# Minimum water conductivity to limit flow charging

Water driven through an insulating nozzle carries with it the mobile charge of the electric double layer on the wall. If this current has no external return path, charge collects at the two ends until the resulting voltage drives an equal current back through the water. The steady voltage is the open-circuit streaming voltage. It is derived below in two ways, first by adding up the charge that the flow carries and then from the reciprocity of irreversible thermodynamics. An upper limit on this voltage becomes a lower limit on the conductivity of the rinse water.

## System, conventions and result

A rinse nozzle, here a glass plate pierced by microchannels, joins an inlet reservoir to an outlet reservoir on the wafer side. Its walls are rigid, at rest, and treated as perfect insulators. The water is an incompressible Newtonian liquid of uniform viscosity $\mu$, uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and bulk conductivity $\kappa$. Both reservoirs have the same temperature and composition. The flow is steady, gravity is left out, and SI units are used.

The differences of pressure $p$ and of electric potential $\phi$ are both taken as inlet minus outlet:

$$\Delta P=p_{\rm in}-p_{\rm out}>0,\qquad V=\phi_{\rm in}-\phi_{\rm out}.$$

The volume flow $Q$ and the electric current $I$ through the nozzle are positive from inlet to outlet. Open circuit means $I=0$: no charge leaves the outlet reservoir, whether through a conductor or with the discharged water.

The charge fixed on the wall is screened by a diffuse layer in the liquid, of thickness $\lambda$ and charge density $\rho$. The potential $\psi$ of this layer is measured from the neutral bulk liquid and obeys Poisson's equation,

$$\varepsilon\nabla^2\psi=-\rho . \tag{1}$$

The liquid does not slip at the shear plane, which is taken as the position of the wall. The value of $\psi$ there is the zeta potential $\zeta$.

Two premises concern the layer. It is **thin**: the results are the leading terms when $\lambda$ is small compared with the channel width and the radii of curvature of the wall. There is **no surface conduction**: an electric field drives the current that it would drive in a liquid of uniform conductivity $\kappa$, and any excess due to the layer is omitted.

For laminar flow that is either fully developed or creeping, and for uniform $\zeta$, the two derivations give

$$V_{\rm oc}=\frac{\varepsilon\zeta\,\Delta P}{\mu\kappa}. \tag{2}$$

The magnitude of this voltage falls as $\kappa$ rises, so it stays at or below a chosen limit $V_{\max}$ when

$$\kappa\ \ge\ \kappa_{\min}=\frac{\varepsilon|\zeta|\,\Delta P}{\mu V_{\max}} . \tag{3}$$

## First derivation: balance of convected and conducted charge

### The velocity field

Consider one straight circular channel of radius $a$ and length $L\gg a$, with radial coordinate $r$ and axial coordinate $z$. The state is fully developed over the whole length. This means that the velocity is axial, that the velocity $u$ and the ion concentrations depend on $r$ and not on $z$, and that the potential is the sum of $\psi(r)$ and a part linear in $z$. The axial field is then $E=V/L$.

The inertial term of the Navier–Stokes equation vanishes, because the velocity does not change along a streamline. The radial electric force on the layer is balanced by an addition to the pressure that is independent of $z$, so the axial pressure gradient is $-\Delta P/L$ throughout the cross-section. The axial momentum balance is

$$\frac{\mu}{r}\frac{d}{dr}\left(r\frac{du}{dr}\right)=-\frac{\Delta P}{L}-\rho E, \tag{4}$$

with $u(a)=0$ and $u$ regular on the axis. The equation is linear, so $u=u_P+u_E$, where $u_P$ is driven by the pressure and $u_E$ by the field. The charge convected by $u_E$ gives a current that is proportional to $E$ and confined to the layer. It belongs to the surface conduction and is omitted here. Two integrations of the pressure-driven part give the Poiseuille profile and its volume flow,

$$u_P(r)=\frac{\Delta P}{4\mu L}\,(a^2-r^2),\qquad Q_P=\frac{\pi a^4\Delta P}{8\mu L}. \tag{5}$$

### The streaming current

The current carried by this flow is the integral of $\rho u_P$ over the cross-section. With $\rho$ taken from (1), and a prime for $d/dr$,

$$I_s=2\pi\int_0^a\rho\,u_P\,r\,dr=-2\pi\varepsilon\int_0^a u_P\,(r\psi')'\,dr .$$

Integrate by parts. The boundary term $r\psi'u_P$ vanishes on the axis because $r=0$ and at the wall because $u_P=0$. Since $u_P'=-r\Delta P/(2\mu L)$,

$$I_s=2\pi\varepsilon\int_0^a r\,u_P'\,\psi'\,dr=-\frac{\pi\varepsilon\Delta P}{\mu L}\int_0^a r^2\psi'\,dr .$$

A second integration by parts turns the last integral into $a^2\zeta-2\int_0^a\psi\,r\,dr$. With an overbar for the mean over the cross-section,

$$I_s=-\frac{\varepsilon\pi a^2\Delta P}{\mu L}\,(\zeta-\overline\psi),\qquad \overline\psi=\frac{2}{a^2}\int_0^a\psi\,r\,dr . \tag{6}$$

No assumption about the shape or thickness of the layer has entered (6). For a thin layer, introduce the distance $y=a-r$ from the wall. The factor $r$ can be replaced by $a$ where $\psi$ is appreciable, so $\overline\psi/\zeta=2\delta/a$ to leading order, where $\delta=\zeta^{-1}\int_0^\infty\psi\,dy$ is a length of the order of $\lambda$. As $\lambda/a\to0$,

$$I_s=-\frac{\varepsilon\zeta}{\mu}\,\frac{\pi a^2}{L}\,\Delta P . \tag{7}$$

The factor $a^2$ in (7) has a direct explanation. Near the wall the velocity is $y$ times the shear rate $a\Delta P/(2\mu L)$, so the current per unit perimeter is this shear rate times the first moment of the charge. Poisson's equation for a flat layer fixes that moment:

$$\int_0^\infty\rho\,y\,dy=-\varepsilon\int_0^\infty y\,\frac{d^2\psi}{dy^2}\,dy=-\varepsilon\zeta .$$

Multiplying by the shear rate and by the perimeter $2\pi a$ reproduces (7). One power of $a$ comes from the shear rate and the other from the perimeter.

### The return current

There is no axial diffusion current, since the concentrations do not depend on $z$. Without surface conduction, Ohm's law gives the conduction current $\kappa\pi a^2V/L$. The total current in the channel is therefore

$$I=g\left(\kappa V-\frac{\varepsilon\zeta}{\mu}\,\Delta P\right),\qquad g=\frac{\pi a^2}{L}. \tag{8}$$

Both terms contain the same geometric factor $g$. Setting $I=0$ removes it and gives (2), from which (3) follows.

The sign agrees with the direction of charge transport. For $\zeta<0$ the diffuse layer is positive and the flow carries positive charge to the outlet. The outlet becomes positive relative to the inlet, which is $V_{\rm oc}<0$ in the present convention.

### An array of channels

Let $N$ channels join the same two reservoirs, channel $j$ having geometric factor $g_j$ and zeta potential $\zeta_j$. They share $\Delta P$ and $V$, and their currents add. The sum vanishes at

$$V_{\rm oc}=\frac{\varepsilon\Delta P}{\mu\kappa}\,\frac{\sum_j g_j\zeta_j}{\sum_j g_j}. \tag{9}$$

If all channels have the same $\zeta$, this is (2), whatever their number, radii and lengths. If they differ, the weighted mean cannot exceed the largest $|\zeta_j|$ in magnitude, so (3) evaluated with that largest value is sufficient.

Finally, take a common $\zeta$ and connect the reservoirs through an external conductance $G\ge0$. The nozzle current returns through it from outlet to inlet, so $I=-GV$. With $\Gamma=\sum_j g_j$, the sum of (8) over the channels gives

$$V=\frac{\kappa\Gamma}{\kappa\Gamma+G}\,V_{\rm oc}. \tag{10}$$

A passive leakage path thus lowers the magnitude of the voltage, and water that meets (3) at open circuit meets the voltage limit for every such path.

## Second derivation: electro-osmosis and reciprocity

The second method calculates neither the pressure-driven flow nor the charge that it carries. It obtains the streaming voltage from a different experiment, in which a voltage is applied at equal pressures. The nozzle may now have any shape with smooth walls, including tapered, curved and interconnected channels. All wetted walls have the same $\zeta$. The reservoirs widen away from the nozzle, and their pressures and potentials are read far from it, where velocity and field have died away.

### Fluxes, forces and symmetry

Let species $k$, solvent or ion, pass from inlet to outlet at the molar rate $J_k$. Let $v_k$ be its partial molar volume and $q_k$ its charge per mole. At equal temperature $T$ and equal composition, its electrochemical potential drops by $v_k\Delta P+q_kV$ between the reservoirs. Since $Q=\sum_kv_kJ_k$ and $I=\sum_kq_kJ_k$, the rate of entropy production $\dot S$ obeys

$$T\dot S=\sum_kJ_k\,(v_k\Delta P+q_kV)=Q\,\Delta P+I\,V .$$

Thus $Q$ is the flux conjugate to $\Delta P$, and $I$ is the flux conjugate to $V$. To first order in the departure from equilibrium,

$$Q=M_{11}\Delta P+M_{12}V,\qquad I=M_{21}\Delta P+M_{22}V . \tag{11}$$

Onsager's reciprocity theorem applies to conjugate fluxes and forces in the linear response of a system with time-reversible microscopic dynamics, in the absence of a magnetic field and of rotation. Under these conditions it gives $M_{12}=M_{21}$.

At open circuit the second of equations (11) gives $V_{\rm oc}/\Delta P=-M_{21}/M_{22}$. At $\Delta P=0$ the two equations give $Q/I=M_{12}/M_{22}$. Reciprocity connects the two experiments:

$$\frac{V_{\rm oc}}{\Delta P}=-\left(\frac{Q}{I}\right)_{\Delta P=0}. \tag{12}$$

It remains to find the volume of water moved per unit of charge when a voltage is applied at equal pressures.

### The applied field

Outside the thin layers the liquid is neutral. In the absence of surface conduction the layers draw no ions from it, so its composition stays uniform. The current density is $\kappa\mathbf E$ with $\mathbf E=-\nabla\phi$, and conservation of charge makes $\phi$ harmonic. No current enters the wall or runs along the layer, so the normal derivative of $\phi$ vanishes at the boundary.

Write $\phi=\phi_{\rm out}+V\chi$. The function $\chi$ is harmonic, has zero normal derivative on the walls, and tends to 1 in the inlet reservoir and to 0 in the outlet reservoir. It is fixed by the shape of the nozzle. The current through any surface $\Sigma$ that spans all the passages, with its normal pointing downstream, is

$$I=\kappa K V,\qquad K=-\int_\Sigma\nabla\chi\cdot d\mathbf A . \tag{13}$$

By the divergence theorem, the shape factor $K$ does not depend on the choice of $\Sigma$. By Green's identity it equals the integral of $|\nabla\chi|^2$ over the liquid, so it is positive.

### The motion inside the layer

On the scale $\lambda$ the wall is flat and the tangential field $E_t$ is constant across the layer. To first order in the applied voltage, the tangential force density is the equilibrium charge density times $E_t$. The equilibrium excess pressure in the layer does not vary along a wall of uniform $\zeta$, and the outer flow constructed below has uniform pressure. Viscous and electric forces therefore balance. With $y$ the distance from the wall and $u_t$ the tangential velocity,

$$\mu\frac{d^2u_t}{dy^2}=-\rho E_t=\varepsilon E_t\frac{d^2\psi}{dy^2}.$$

At the outer edge of the layer $d\psi/dy$ vanishes. So does $du_t/dy$ to leading order, because the outer flow varies over the channel width and not over $\lambda$. One integration gives $\mu\,du_t/dy=\varepsilon E_t\,d\psi/dy$. A second, with $u_t=0$ and $\psi=\zeta$ at the wall, gives

$$u_t(y)=\frac{\varepsilon E_t}{\mu}\,\bigl[\psi(y)-\zeta\bigr]\ \longrightarrow\ -\frac{\varepsilon\zeta}{\mu}\,E_t\quad\text{for } y\gg\lambda . \tag{14}$$

Seen from outside, the liquid slips along the wall with this limiting velocity. The volume flow within the layer is proportional to $\lambda$, so the normal velocity at its edge vanishes in the thin-layer limit.

### The motion outside the layer

The inertial term is of second order in the applied voltage and does not contribute to (11). The neutral liquid therefore obeys the Stokes equations, $\mu\nabla^2\mathbf u=\nabla p$ and $\nabla\cdot\mathbf u=0$, with the slip condition (14). Their solution is

$$\mathbf u=-\frac{\varepsilon\zeta}{\mu}\,\mathbf E,\qquad p=\text{constant}. \tag{15}$$

To verify it, note that $\mathbf u$ is a constant multiple of $\nabla\phi$, because $\zeta$ is uniform. Its divergence is proportional to $\nabla^2\phi$ and its Laplacian to $\nabla(\nabla^2\phi)$, and both vanish. Its normal component is zero on the walls, as is that of $\mathbf E$. Its tangential component is the slip velocity (14), and the uniform pressure meets the condition $\Delta P=0$.

The solution is unique. The difference between two solutions would be a Stokes flow with zero velocity on the walls and no pressure difference between the reservoirs. No work is done on such a flow, so its viscous dissipation is zero. It is then a rigid motion, and the wall condition makes it vanish.

### The ratio of the fluxes

According to (15), the velocity is the same multiple of the current density $\kappa\mathbf E$ at every point outside the layers. Integration over $\Sigma$ gives

$$Q=-\frac{\varepsilon\zeta}{\mu}\,K V,\qquad\left(\frac{Q}{I}\right)_{\Delta P=0}=-\frac{\varepsilon\zeta}{\mu\kappa}. \tag{16}$$

The shape factor cancels without having been evaluated. Substitution in (12) gives $V_{\rm oc}=\varepsilon\zeta\Delta P/(\mu\kappa)$, which is (2) with the same sign as before. The requirement $|V_{\rm oc}|\le V_{\max}$ again gives (3).

## What each route assumes

### Shared premises

Both routes treat the water as a continuum whose viscosity and permittivity keep their bulk values up to the shear plane. This allows $\mu$ and $\varepsilon$ to be taken outside the integrals that lead to (6) and (14). Both use insulating walls, a steady state, reservoirs of equal composition, thin layers and the absence of surface conduction. Neither needs the distribution of the ions within the layer: Poisson's equation reduces its effect to the single number $\zeta$.

Both routes take $\zeta$ as given for the water in question. If the solute that raises the conductivity also changes the zeta potential, (3) is an implicit condition on $\kappa$, namely $\kappa/|\zeta(\kappa)|\ge\varepsilon\Delta P/(\mu V_{\max})$.

### Premises that differ

| Premise | Charge balance | Reciprocity |
|---|---|---|
| Geometry | Long, straight, circular channels in parallel | Any shape with smooth walls |
| Flow | Laminar and fully developed | Creeping |
| Origin of linearity | Invariance along the axis | Expansion about equilibrium |
| Zeta potential | Uniform in each channel | Uniform on all wetted walls |
| Thin-layer limit | Taken after the integration, in (7) | Taken at the outset, in (13) and (14) |
| Onsager symmetry | Not used | Used in (12) |

The first route removes inertia by geometry. It needs no small Reynolds number, provided that the flow is laminar and developed, and its $\Delta P$ is the viscous pressure drop along the developed flow. Entrance and exit regions are not part of its model. Because it treats each channel separately, it allows the channels to have different zeta potentials, as in (9).

The second route removes inertia by keeping the first order in the driving forces. It gives the slope of $V_{\rm oc}$ against $\Delta P$ at equilibrium. Its use at a finite pressure presumes that (11) still holds, that is, that the flow is creeping and leaves the layers and the bulk composition undistorted. In return it covers any shape and includes the entrance and exit regions. Uniform $\zeta$ is what makes (15) a multiple of a gradient.

### The terms that both routes omit

In the developed flow of a circular channel, the two premises about the layer can be lifted and their effect calculated. By (1), the field-driven solution of (4) is $u_E=\varepsilon E(\psi-\zeta)/\mu$ for a layer of any thickness. Its volume flow is

$$Q_E=-\frac{\varepsilon\pi a^2V}{\mu L}\,(\zeta-\overline\psi).$$

The coefficient of $V$ here equals the coefficient of $\Delta P$ in (6). For this geometry, mechanics thus confirms the symmetry $M_{12}=M_{21}$ on which the second route rests. The current convected by $u_E$ follows from one integration by parts:

$$2\pi\int_0^a\rho\,u_E\,r\,dr=\frac{\varepsilon^2E}{\mu}\,\pi a^2\,\overline{\psi'^2}.$$

The conduction current in the layer requires a model of the ions. Take two monovalent species, each of bulk number density $n$ and with the same diffusivity $D$. They follow Boltzmann distributions, and their mobility is $eD/(k_BT)$, where $e$ is the elementary charge and $k_B$ is Boltzmann's constant. With $w=e\psi/(k_BT)$, the local conductivity is $\kappa\cosh w$, and

$$\kappa=\frac{2ne^2D}{k_BT},\qquad\nabla^2w=\frac{\sinh w}{\lambda^2},\qquad\lambda^2=\frac{\varepsilon k_BT}{2ne^2}=\frac{\varepsilon D}{\kappa}. \tag{17}$$

The thickness $\lambda$ is now defined as the Debye length. Setting the sum of the streaming current (6), the conduction current and the current convected by $u_E$ to zero gives

$$V_{\rm oc}=f\,\frac{\varepsilon\zeta\Delta P}{\mu\kappa},\qquad f=\frac{1-\overline\psi/\zeta}{1+\mathrm{Du}},\qquad\mathrm{Du}=\overline{\cosh w-1}+\frac{\varepsilon^2}{\mu\kappa}\,\overline{\psi'^2}. \tag{18}$$

The Dukhin number $\mathrm{Du}$, as defined here, is the excess conductance of the channel divided by its bulk conductance. Neither of its terms can be negative. Moreover, $w$ has no positive maximum inside the channel, since $\nabla^2w\le0$ at such a point would contradict (17), and likewise no negative minimum. Hence $\psi$ lies between 0 and $\zeta$, and $0\le f\le1$. For this electrolyte, condition (3) remains sufficient at any layer thickness.

To first order in $\lambda/a$, the means in (18) are $2/a$ times integrals across a flat layer. The factor $f$ is even in $\zeta$, so take $w$ positive, with wall value $w_0=e|\zeta|/(k_BT)$. The first integral of (17) for a flat layer is $dw/dy=-(2/\lambda)\sinh(w/2)$. Changing the variable from $y$ to $w$ gives

$$\int_0^\infty(\cosh w-1)\,dy=2\lambda C,\qquad\int_0^\infty\left(\frac{dw}{dy}\right)^2dy=\frac{4C}{\lambda},$$

where $C=\cosh(w_0/2)-1$. The same substitution in the integral of $w$, together with $\kappa\lambda^2=\varepsilon D$, leads to

$$\frac{\overline\psi}{\zeta}=\frac{\lambda}{a\,w_0}\int_0^{w_0}\frac{w\,dw}{\sinh(w/2)},\qquad\mathrm{Du}=\frac{4\lambda}{a}\,(1+m)\,C, \tag{19}$$

with $m=2\varepsilon(k_BT/e)^2/(\mu D)$. Both corrections are proportional to $\lambda/a$, and hence to $\kappa^{-1/2}$ at fixed $\zeta$. The second also grows exponentially with $w_0$ at large $w_0$. A thin layer therefore does not by itself imply small surface conduction, and the two are separate premises.

### The premises in a model rinse nozzle

Take a model glass array with the following assumed parameters: 100000 identical channels of radius 20 µm and length 20 mm, with a zeta potential of −50 mV that does not depend on the conductivity. The model water has an assumed relative permittivity of 80, viscosity of 1 mPa s, mass density $\rho_m$ of 1000 kg/m³ and ion diffusivity of 2 × 10⁻⁹ m²/s. It flows at 298 K under a pressure difference of 20 kPa, and the voltage limit is 1 V. All the following values belong to this model.

Equation (3) gives a minimum conductivity of 7.08 µS/cm. By (5), the array delivers 6.28 cm³/s at a mean velocity $U$ of 0.0500 m/s. Its streaming current from (7) is 4.45 µA, and at $\kappa_{\min}$ this current returns through a liquid resistance $1/(\kappa\Gamma)$ of 225 kΩ.

The Reynolds number $2\rho_mUa/\mu$ is 2.0, so the premise to use is that of developed flow. Momentum diffuses across the radius in a time of order $\rho_ma^2/\mu$. In that time the water travels 20 µm, less than a hundredth of the channel length.

The table compares the voltage from (2) with the voltage from (18), evaluated with the first-order terms (19).

| $\kappa$ (µS/cm) | $\lambda$ (nm) | $\overline\psi/\zeta$ | $\mathrm{Du}$ | Magnitude from (2) (V) | Magnitude from (18) (V) |
|---|---|---|---|---|---|
| 0.1 | 376 | 0.036 | 0.057 | 70.8 | 64.6 |
| 1 | 119 | 0.011 | 0.018 | 7.08 | 6.88 |
| 7.08 | 44.7 | 0.0043 | 0.0067 | 1 | 0.989 |
| 50 | 16.8 | 0.0016 | 0.0025 | 0.142 | 0.141 |

At $\kappa_{\min}$ the layer terms lower the voltage by 1.1 %. The first two waters exceed the limit with or without these terms. By (3), the water of conductivity 1 µS/cm would meet the limit if the pressure difference were reduced to 2.82 kPa.

The voltage from (18) is compared with that from (2) in the plot, which shows their ratio $f$ against $\kappa$, evaluated with the first-order terms (19) for channels of radius 20 µm at the model zeta potential of −50 mV and at half and twice that value. Every curve lies below 1 and approaches it as $\kappa$ rises, so (2) overestimates the magnitude of the voltage and (3) errs on the safe side. The gap widens as $|\zeta|$ grows, although the Debye length at a given $\kappa$ is the same for all three curves.

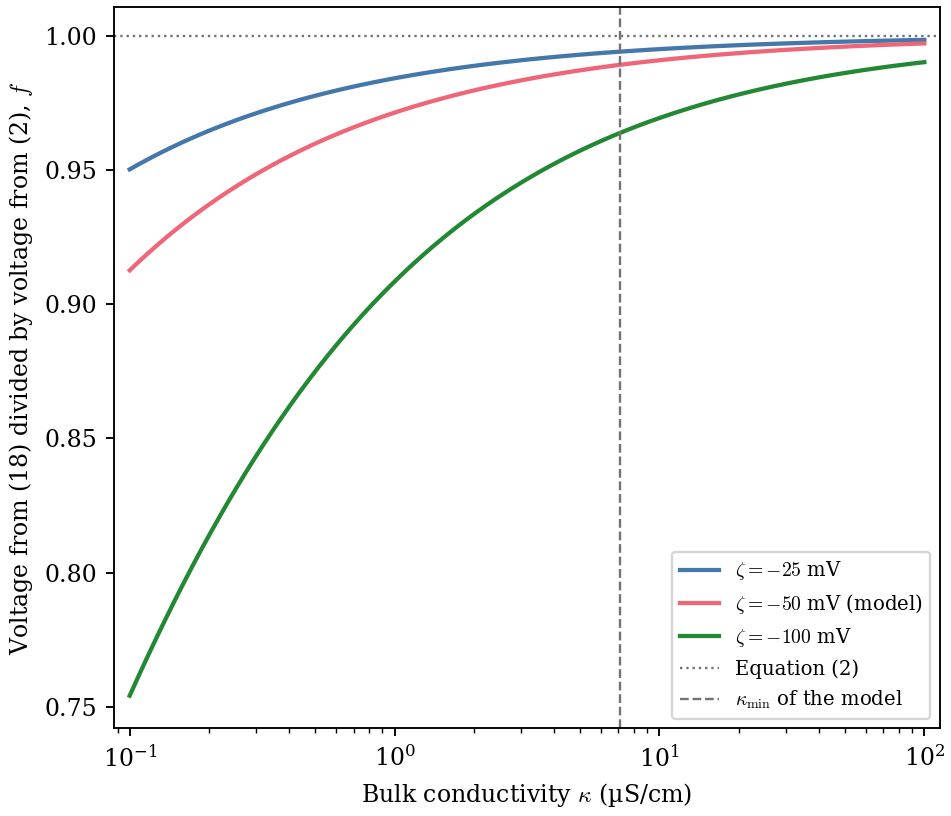

If the total flow $Q$ is prescribed in place of the pressure, (5) gives $\Delta P=8\mu LQ/(N\pi a^4)$ for $N$ identical channels, and (3) becomes

$$\kappa_{\min}=\frac{8\,\varepsilon|\zeta|\,L\,Q}{\pi N a^4\,V_{\max}} .$$

The viscosity has cancelled. Within the premises of the first route, more, wider or shorter channels deliver the same rinse flow at a lower pressure, and they reduce the required conductivity in the same proportion.